Student: A discrete state gives a line, and a continuum gives a flat background. If light reaches both, why isn't the spectrum just a symmetric line sitting on that background?

Lecturer: Because once the two are coupled, the eigenstates contain both, and the amplitudes are added before they are squared. Three premises will let us work out the result.

First, the probe is weak and the system starts in its ground state |g⟩, whose energy we set to zero. The golden rule then gives the spectrum

σ(E) = K Σₖ |⟨k|T|g⟩|² δ(E − Wₖ).   (1)

Here |k⟩ are the excited eigenstates of the Hamiltonian H, Wₖ are their energies, and the sum includes an integral over continuous states. In absorption, E is the photon energy and T is the dipole operator. In Stokes Raman scattering, E is the energy the photon loses and T is the effective scattering operator at fixed laser frequency and polarizations. We take the positive factor K to be independent of E.

Second, the excited states are spanned by one discrete state |φ⟩ and one continuum |E′⟩. Without coupling, the discrete state has energy E₀, and the continuum fills a band from E₀ − D to E₀ + D, with D < E₀. The normalization is ⟨φ|φ⟩ = 1, ⟨φ|E′⟩ = 0 and ⟨E′|E″⟩ = δ(E′ − E″). The two are coupled by V = ⟨E′|H|φ⟩, and there is no other coupling or damping. With this normalization, V² has the dimension of energy.

Third, V and the two transition amplitudes

M = ⟨φ|T|g⟩,   m = ⟨E′|T|g⟩

are real and independent of E′, with V and m nonzero.

Student: Surely "real" is no assumption. I can choose the phases of my states.

Lecturer: You have one phase for |φ⟩ and one common phase for the continuum, which lets you make two of the three numbers real. The combination VM/m is unchanged by either choice. That it is real is a physical premise, and its sign is physical too.

Student: And the golden rule is perturbation theory. Haven't you already assumed that V is small?

Lecturer: The perturbation in (1) is the probe. V is inside H, and we keep it to all orders. We can do that without finding the eigenstates. As η → 0 from above, the imaginary part of 1/(E + iη − W) tends to −πδ(E − W). So (1) becomes

σ(E) = −(K/π) Im R(E + i0),   R(z) = ⟨s|(z − H)⁻¹|s⟩,   (2)

where |s⟩ = M|φ⟩ + m∫|E′⟩dE′ is the excited part of T|g⟩.

Student: That trades diagonalizing an infinite matrix for inverting one.

Lecturer: We need the inverse acting on a single vector. Write (z − H)⁻¹|s⟩ = a|φ⟩ + ∫b(E′)|E′⟩dE′, apply z − H, and project onto |φ⟩ and onto |E′⟩:

(z − E₀)a − V∫b(E′)dE′ = M,
(z − E′)b(E′) − Va = m.

For z off the real axis we can divide the second equation by z − E′:

b(E′) = (m + Va)/(z − E′).   (3)

Its integral over the band is (m + Va)J, where J(z) = ∫dE′/(z − E′). Putting that into the first equation and collecting the terms in a gives

a = (M + VmJ)/(z − E₀ − V²J).   (4)

The overlap with ⟨s| is R = Ma + m(m + Va)J = m²J + (M + VmJ)a, and therefore

R = m²J + (M + VmJ)²/(z − E₀ − V²J).   (5)

Student: But you want z on the real axis, and inside the band the integrand of J has a pole there.

Lecturer: Integrate first and take the limit afterwards. The integral is J = ln(z − E₀ + D) − ln(z − E₀ − D), with principal logarithms. Put x = E − E₀, with |x| < D. As z comes down to E, the argument of the first logarithm is positive. That of the second approaches the negative axis from above, so its phase tends to π. Hence

J(E + i0) = π(λ − i),   λ = (1/π) ln[(D + x)/(D − x)].   (6)

Now define

Γ = 2πV²,   ε = 2(E − E₀)/Γ,   q = M/(πVm).

Both ε and q are pure numbers, and q = (VM/m)/(πV²) has the sign of VM/m. With (6), the two brackets in (5) become

M + VmJ = πVm(q + λ − i),
E − E₀ − V²J = πV²(ε − λ + i).

Abbreviate Q = q + λ and X = ε − λ. Then

R = πm²[λ − i + (Q − i)²/(X + i)].

Multiply the top and bottom of the fraction by X − i. The numerator becomes (Q² − 1 − 2iQ)(X − i), whose imaginary part is −(Q² − 1 + 2QX), and the denominator becomes 1 + X². With σ₀ = Km², which is the spectrum of the uncoupled continuum, (2) gives

σ/σ₀ = 1 + (Q² − 1 + 2QX)/(1 + X²) = (Q + X)²/(1 + X²).

Since Q + X = q + ε,

σ = σ₀ (q + ε)²/[1 + (ε − λ)²].   (7)

Student: That still has a logarithm in it. Are you going to drop it because it is inconvenient?

Lecturer: I am going to define a flat continuum as the limit Γ/D → 0 at fixed ε and q. In that limit x/D = εΓ/(2D) tends to zero, so λ does too. What remains is the Fano profile,

σ = σ₀ (q + ε)²/(1 + ε²),   ε = 2(E − Eᵣ)/Γ,   Γ = 2πV²,   (8)

with the resonance energy Eᵣ equal to E₀.

Student: That happened because you centred the band on the discrete state.

Lecturer: Then let it run from E₀ − D₁ to E₀ + D₂, with both distances large compared with Γ. The same integral makes λ tend to the constant λ₀ = (1/π) ln(D₁/D₂). Equation (7) has the form (8) again in the variables ε − λ₀ and q + λ₀. The resonance moves to Eᵣ = E₀ + λ₀Γ/2 and the asymmetry parameter changes, but the family of curves is the same. We will keep the centred band.

Student: In what sense is Γ a width? The curve (8) is lopsided.

Lecturer: Go back to (5), switch off the direct path by setting m = 0, and use the flat value J = −iπ. Then R = M²/(E − Eᵣ + iΓ/2), so

σ = (KM²/π)(Γ/2)/[(E − Eᵣ)² + Γ²/4].

This is a Lorentzian of area KM² and full width Γ at half maximum. The coupling V sets the width, and the asymmetry comes in when m is switched back on.

Student: Then here is my real objection. Equation (8) vanishes at ε = −q. How can adding a state remove a signal that was there before?

Lecturer: Look at the numerator of (3). The continuum is driven directly, with amplitude m, and through the discrete state, with amplitude Va. In the flat limit (4) gives Va = m(q − i)/(ε + i), so

m + Va = m[1 + (q − i)/(ε + i)] = m(q + ε)/(ε + i).

Comparison with (8) shows that σ = K|m + Va|². At ε = −q the fraction (q − i)/(ε + i) equals −1, and the two paths cancel. In energy, the zero lies at

E = E₀ − qΓ/2 = E₀ − VM/m.

The numerator of (7) contains no λ, so the zero stays at this energy for a finite band as well, provided that it lies inside the band.

Student: And where is the maximum? I would have guessed at the resonance.

Lecturer: At ε = 0 the height is σ₀q², and the curve goes higher than that. Expanding the squares verifies that (1 + q²)(1 + ε²) − (q + ε)² = (1 − qε)². Dividing by 1 + ε² gives

σ/σ₀ = 1 + q² − (1 − qε)²/(1 + ε²).

The subtracted term is never negative, and for q ≠ 0 it vanishes at ε = 1/q. The maximum is therefore

σ = σ₀(1 + q²)   at   E = Eᵣ + Γ/(2q).

For positive q the zero lies below the resonance and the peak above it. Reversing the sign of q mirrors the curve, since (8) is unchanged when q and ε both change sign. For q = 0 the profile is the symmetric dip σ₀ε²/(1 + ε²).

Student: So there is a gain on one side and a loss on the other. Which wins?

Lecturer: Subtract the background from (8):

(σ − σ₀)/σ₀ = (q² − 1)/(1 + ε²) + 2qε/(1 + ε²).

Integrate from ε = −Λ₁ to ε = Λ₂, using dE = (Γ/2)dε:

∫(σ − σ₀)dE = (σ₀Γ/2){(q² − 1)(arctan Λ₁ + arctan Λ₂) + q ln[(1 + Λ₂²)/(1 + Λ₁²)]}.

Student: That has no unique limit. If I keep Λ₂ twice as large as Λ₁, the logarithm tends to 2 ln 2.

Lecturer: Correct: for q ≠ 0 the odd term falls as 1/ε, so the area needs a convention. We define it with limits symmetric about Eᵣ, which is the principal value. The logarithm then vanishes, each arctangent tends to π/2, and the net excess area is

A = σ₀(πΓ/2)(q² − 1).   (9)

It is positive for |q| > 1, zero for |q| = 1 and negative for |q| < 1.

Student: Now I think something is wrong. The eigenstates are complete, so integrating (1) over all energies gives K⟨s|s⟩ = KM² + 2Dσ₀, whatever V is. The excess over the uncoupled continuum must be KM², which cannot be negative.

Lecturer: Your sum rule holds. From the definitions of q and Γ,

KM² = Km²π²V²q² = σ₀(πΓ/2)q²,

so (9) falls short of it by σ₀πΓ/2. The reason is the order of the limits: we made the band flat first and integrated afterwards. To find the rest, keep D finite and choose a symmetric window around the resonance, much wider than Γ and much narrower than D. Inside it the excess tends to A. Outside it |ε| is large, and expanding (7) to first order in 1/ε gives

σ − σ₀ ≈ 2σ₀(q + λ)/ε = σ₀Γ(q + λ)/x.

The part q/x is odd and cancels between the two sides. The part λ/x is even and positive. It stays finite as x → 0, so we may extend its integral across the window, whose width is a vanishing fraction of the band. With u = x/D, the wings contribute

(σ₀Γ/π) ∫ ln[(1 + u)/(1 − u)] du/u,   u from −1 to 1.

The integrand has the series 2Σ u²ⁿ/(2n + 1), with n = 0, 1, 2, … Integrating term by term gives 4Σ 1/(2n + 1)² = π²/2. The wings therefore hold σ₀πΓ/2, which is the missing amount. Equation (9) is the excess near the resonance, and the remainder is spread across the whole band.

Student: Then give me a case with numbers.

Lecturer: Take a model of Raman scattering in heavily boron-doped silicon. The discrete state is one optical phonon, and we represent the electronic excitations of the holes by one flat continuum that obeys our three premises. We quote energies divided by hc, so that E is the Stokes shift in cm⁻¹.

For Eᵣ we adopt the compiled transverse optical phonon frequency of silicon, 517 cm⁻¹ (Ioffe Institute). We assume V² = 2 cm⁻¹ and VM/m = +20 cm⁻¹. These two parameters, including the sign, are assumed, so the results belong to the model and are not measured properties of doped silicon. They give

Γ = 2πV² = 12.6 cm⁻¹,
q = (VM/m)/(πV²) = 3.18.

The signal vanishes at Eᵣ − qΓ/2 = 497.0 cm⁻¹. It peaks at Eᵣ + Γ/(2q) = 518.97 cm⁻¹, where it reaches 1 + q² = 11.13 times the background. By (9), the net excess area is σ₀ × 180.3 cm⁻¹. The wings add σ₀ × 19.7 cm⁻¹, and the sum is the strength of the uncoupled phonon, KM² = σ₀ × 200.0 cm⁻¹.

Student: But you required D < E₀, so this band cannot be arbitrarily wide. How much does a finite width change?

Lecturer: Assume D = 400 cm⁻¹ and maximize (7) instead of (8). The peak is then at 519.01 cm⁻¹, with 11.15 times the background, and the zero does not move. The height differs from the flat result by less than one percent, and the position by less than one percent of Γ. In the flat limit, then, the model phonon appears as a zero 20.0 cm⁻¹ below its resonance and a maximum 1.97 cm⁻¹ above it.

The spectrum drops to zero on the low side of the resonance, rises steeply to its peak and returns only slowly to the background, and the flat continuum (8) and the finite band (7) with D = 400 cm⁻¹ give nearly the same curve. Both are plotted as σ/σ₀ against the Stokes shift for Eᵣ = 517 cm⁻¹, Γ = 12.6 cm⁻¹ and q = 3.18. The symmetric curve is the one you first expected, a Lorentzian of area KM² and width Γ simply added to the background, and it never falls below σ₀.

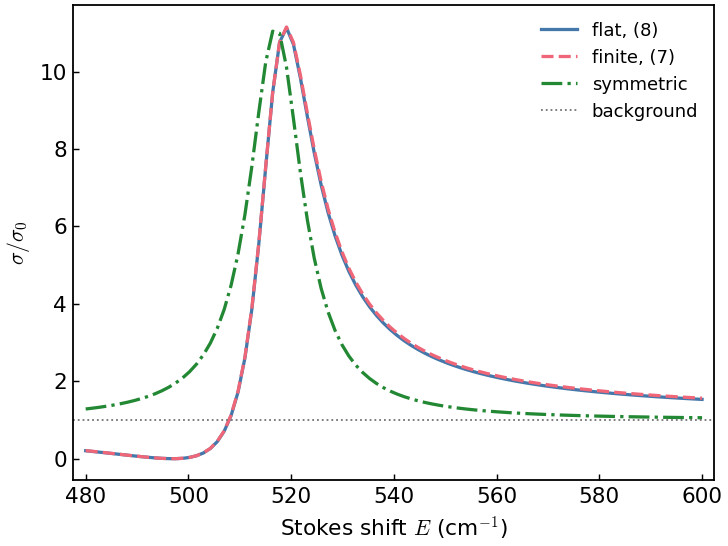

